# When a sample tells nothing about the rest of the lot

**Lecturer:** A lot holds $N\ge 2$ solder-bumped dies, and $D$ of them are defective. $D$ varies from lot to lot with mean $Np$ and variance $V$. We draw $n$ dies without replacement, $1\le n\le N-1$, every subset of size $n$ being equally likely whatever the positions of the defectives. Let $X$ be the number of defectives in the sample and $Y=D-X$ the number in the remainder.

**Student:** Then a bad sample means a bad remainder. They come from the same lot.

**Lecturer:** Let's compute that, starting with a lot whose total is known.

## Problem 1: one lot with a known total

*Given $D=d$, find the mean of $XY$.*

**Solution.**

**Lecturer:** Put the dies in random order, so that the first $n$ positions are the sample. Let $Z_i=1$ if the die in position $i$ is defective, and $Z_i=0$ otherwise. Then

$$XY=\sum_{i\le n}\ \sum_{j>n} Z_iZ_j .$$

There are $n(N-n)$ terms. Each one is 1 when two different, randomly chosen dies are both defective, which has probability $\frac dN\cdot\frac{d-1}{N-1}$. Hence

$$E[XY\mid D=d]=n(N-n)\,\frac{d(d-1)}{N(N-1)} .$$

**Student:** With $d$ fixed, each defective I find is one fewer in the remainder. That pulls the other way from what I said.

**Lecturer:** It does. The variation of $D$ between lots has to be weighed against it.

## Problem 2: the covariance over all lots

*Find $\operatorname{Cov}(X,Y)$ in terms of $N$, $n$, $p$ and $V$.*

**Solution.**

**Lecturer:** Each position is defective with probability $E[D]/N=p$, so $E[X]=np$ and $E[Y]=(N-n)p$. Averaging Problem 1 over lots needs

$$E[D(D-1)]=V+N^2p^2-Np .$$

Therefore

$$\operatorname{Cov}(X,Y)=n(N-n)\left[\frac{V+N^2p^2-Np}{N(N-1)}-p^2\right].$$

Over the common denominator, the terms in $p$ combine as $N^2p^2-Np-N(N-1)p^2=-Np(1-p)$. The result is

$$\boxed{\operatorname{Cov}(X,Y)=\frac{n(N-n)\,[\,V-Np(1-p)\,]}{N(N-1)}}$$

**Student:** So the sign depends on how $V$ compares with the binomial variance $Np(1-p)$?

**Lecturer:** Yes. Suppose sorting gives every lot the same total, with $0<p<1$. Then $V=0$ and the covariance is $-n(N-n)p(1-p)/(N-1)$, which is negative: a bad sample goes with a better remainder. If $V$ exceeds $Np(1-p)$, the covariance is positive.

**Student:** And at equality the covariance is zero. But zero covariance is a statement about averages. The sample might still tell me something.

**Lecturer:** Then take the binomial lot and look at its whole joint distribution.

## Problem 3: binomial lots

*Let $D$ be binomial with parameters $N$ and $p$. Show that $X$ and $Y$ are independent.*

**Solution.**

**Lecturer:** Given $D=x+y$, all $\binom{N}{x+y}$ placements of the defectives are equally likely, and $\binom nx\binom{N-n}{y}$ of them put $x$ in the sample and $y$ in the remainder. For any law of $D$,

$$P(X=x,Y=y)=P(D=x+y)\,\frac{\binom nx\binom{N-n}{y}}{\binom{N}{x+y}} .$$

Now insert $P(D=x+y)=\binom{N}{x+y}p^{x+y}(1-p)^{N-x-y}$. The large binomial coefficient cancels:

$$P(X=x,Y=y)=\left[\binom nx p^x(1-p)^{n-x}\right]\left[\binom{N-n}{y}p^y(1-p)^{N-n-y}\right].$$

The first factor contains $x$ alone, the second $y$ alone, and each sums to 1. So $X$ and $Y$ are independent binomial variables.

**Student:** I object. If I find many defectives, I'll surely revise my opinion of $p$.

**Lecturer:** Here $p$ is a fixed number, and the probabilities are computed with that number. If you don't know $p$, you describe it by a distribution, and averaging over that distribution changes the law of $D$. Problem 6 does that calculation.

**Student:** Fine. Then my test for an uninformative sample is $V=Np(1-p)$.

**Lecturer:** Try it on a lot of three dies.

## Problem 4: is the variance test enough?

*Let $N=3$, $n=1$, with $D=0$ in a quarter of the lots and $D=2$ in the other three quarters. Find the covariance, and decide whether $X$ and $Y$ are independent.*

**Solution.**

**Student:** The mean is $\frac34\cdot 2=\frac32$, so $p=\frac12$. The mean square is $\frac34\cdot4=3$, so $V=3-\frac94=\frac34$. The binomial variance is $3\cdot\frac12\cdot\frac12=\frac34$ too. The covariance is zero.

**Lecturer:** Now suppose the one die you sample is defective.

**Student:** Then the lot isn't a clean one, so $D=2$ and exactly one defective remains: $P(Y=1\mid X=1)=1$. Without the sample, $Y=1$ requires $D=2$ and a defective draw, which gives $P(Y=1)=\frac34\cdot\frac23=\frac12$. They are dependent.

**Lecturer:** So equality of the variances removes the covariance and can still leave information in the sample.

**Student:** Could some other law, not binomial, give full independence?

## Problem 5: independence forces the binomial law

*Suppose $X$ and $Y$ are independent for one sample size $n$ with $1\le n\le N-1$. Show that $D$ is binomial.*

**Solution.**

**Lecturer:** Keep the random order from Problem 1. Let $m_k$ be the probability that $k$ specified positions are all defective. The order is random, so the choice of positions doesn't matter, and

$$m_k=\frac{E\left[\binom Dk\right]}{\binom Nk},\qquad m_1=p .$$

Specify $a$ positions in the sample and $b$ in the remainder, with $1\le a\le n$ and $1\le b\le N-n$. Given $X$ and $Y$, the defectives are placed at random within each part, so

$$m_{a+b}=E\left[\frac{\binom Xa}{\binom na}\cdot\frac{\binom Yb}{\binom{N-n}{b}}\right].$$

Independence splits this mean into a product, and the two factors are $m_a$ and $m_b$. Thus $m_{a+b}=m_am_b$.

**Student:** That works for splits across the boundary. What about $k$ positions that all lie in the sample?

**Lecturer:** Their probability is the same $m_k$, so we may move them. Every $k$ from 2 to $N$ can be written as $a+b$ within the allowed ranges: take $a=1$ if $k-1\le N-n$, and otherwise $b=N-n$. Both parts are smaller than $k$, so induction from $m_1=p$ gives $m_k=p^k$. With $m_0=1$ this yields, for any number $z$,

$$E[z^D]=\sum_{k=0}^{N}E\left[\binom Dk\right](z-1)^k=\sum_{k=0}^{N}\binom Nk p^k(z-1)^k=(1-p+pz)^N .$$

The coefficient of $z^d$ is $P(D=d)=\binom Nd p^d(1-p)^{N-d}$, the binomial law.

**Student:** So with Problem 3, the sample and the remainder are independent if and only if $D$ is binomial.

**Lecturer:** Yes. Now let the plating drift.

## Problem 6: solder bumps with lot-to-lot plating drift

*The plating bath gives each lot its own defect probability $\Theta$, with mean $p$ and standard deviation $s$, where $0<s^2<p(1-p)$. Given $\Theta$, the dies of the lot are defective independently of one another. (a) Find $\operatorname{Cov}(X,Y)$. (b) For a beta-distributed $\Theta$, find the mean of $Y$ given $X=x$. (c) Evaluate both for lots of 2000 dies and samples of 100, with an assumed $p$ of 0.02 and an assumed $s$ of 0.01.*

**Solution.**

**Lecturer:** (a) Given $\Theta$, the total $D$ is binomial with mean $N\Theta$ and variance $N\Theta(1-\Theta)$. The variance of $D$ is the mean of the conditional variance plus the variance of the conditional mean. Since $E[\Theta^2]=p^2+s^2$,

$$V=N(p-p^2-s^2)+N^2s^2=Np(1-p)+N(N-1)s^2 .$$

Put this into the boxed formula:

$$\operatorname{Cov}(X,Y)=n(N-n)\,s^2 .$$

**Student:** So it's the drift alone that ties the sample to the remainder.

**Lecturer:** In this model, yes. With $s=0$ we are back at Problem 3.

(b) Write the beta density as proportional to $\theta^{\kappa p-1}(1-\theta)^{\kappa(1-p)-1}$. Its mean is $p$ and its variance is $p(1-p)/(\kappa+1)$, so

$$\kappa=\frac{p(1-p)}{s^2}-1 .$$

Observing $X=x$ multiplies the density by $\theta^x(1-\theta)^{n-x}$, up to a constant. The result is again a beta density, with mean $(\kappa p+x)/(\kappa+n)$. Given $\Theta$, Problem 3 makes $Y$ independent of $X$ with mean $(N-n)\Theta$. Hence

$$E[Y\mid X=x]=(N-n)\,\frac{\kappa p+x}{\kappa+n} .$$

(c) The covariance is 19. The formula for $V$, applied to each part with its own size, gives $\operatorname{Var}(X)=np(1-p)+n(n-1)s^2$, and $\operatorname{Var}(Y)$ follows with $N-n$ in place of $n$. The correlation coefficient of $X$ and $Y$ is then 0.554. The beta parameter is $\kappa$ = 195.

The correlation coefficient of $X$ and $Y$ is plotted against the drift $s$ for three sample sizes, with lots of 2000 dies and $p$ = 0.02 held fixed. It starts from zero at $s=0$ and rises with the drift. At the same nonzero drift, the larger of these samples are more strongly correlated with the remainder.

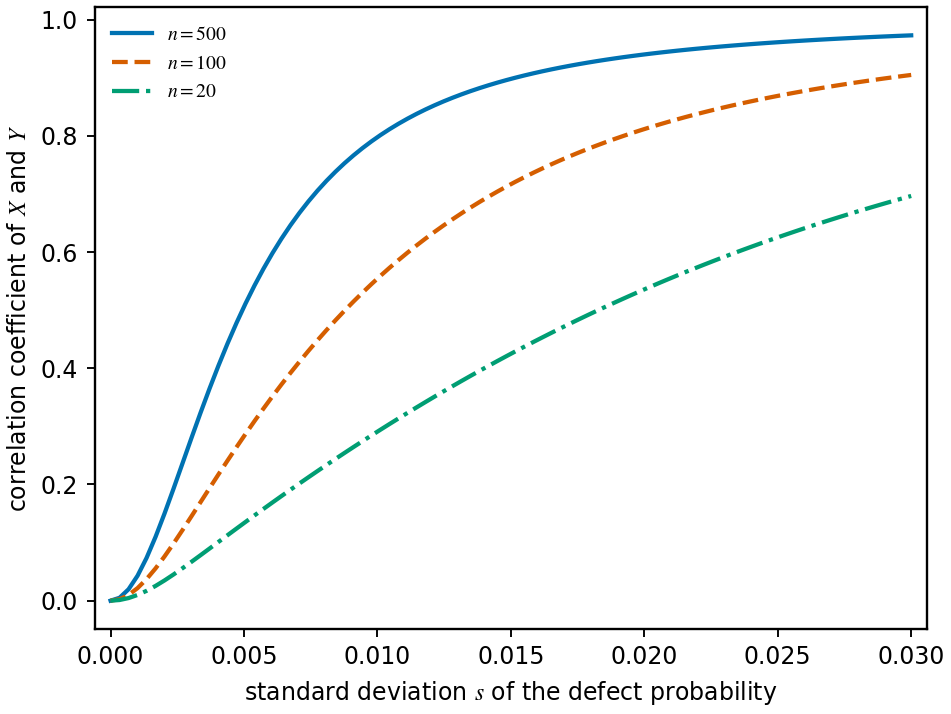

For comparison, steady plating means $s=0$ with the same $p$. The expected number of defectives in the remainder is:

| Defectives in sample | Steady plating | Drifting plating |
|---|---|---|
| 0 | 38.0 | 25.1 |
| 2 | 38.0 | 38.0 |
| 6 | 38.0 | 63.8 |

**Student:** The middle row agrees in both columns.

**Lecturer:** There $x=np$, and the forecast reduces to $(N-n)p$. A sample that matches its expectation leaves the mean forecast where it was.

**Student:** And in the steady column, if I ship lots with clean samples and hold the others, what do I gain in the remainder?

**Lecturer:** Nothing. Independence gives the shipped and the held remainders the same distribution of defectives. Under drift, a clean sample lowers the expected number in the remainder from 38.0 to 25.1, while six defectives raise it to 63.8. In this model the sample sorts lots because the bath has made them different.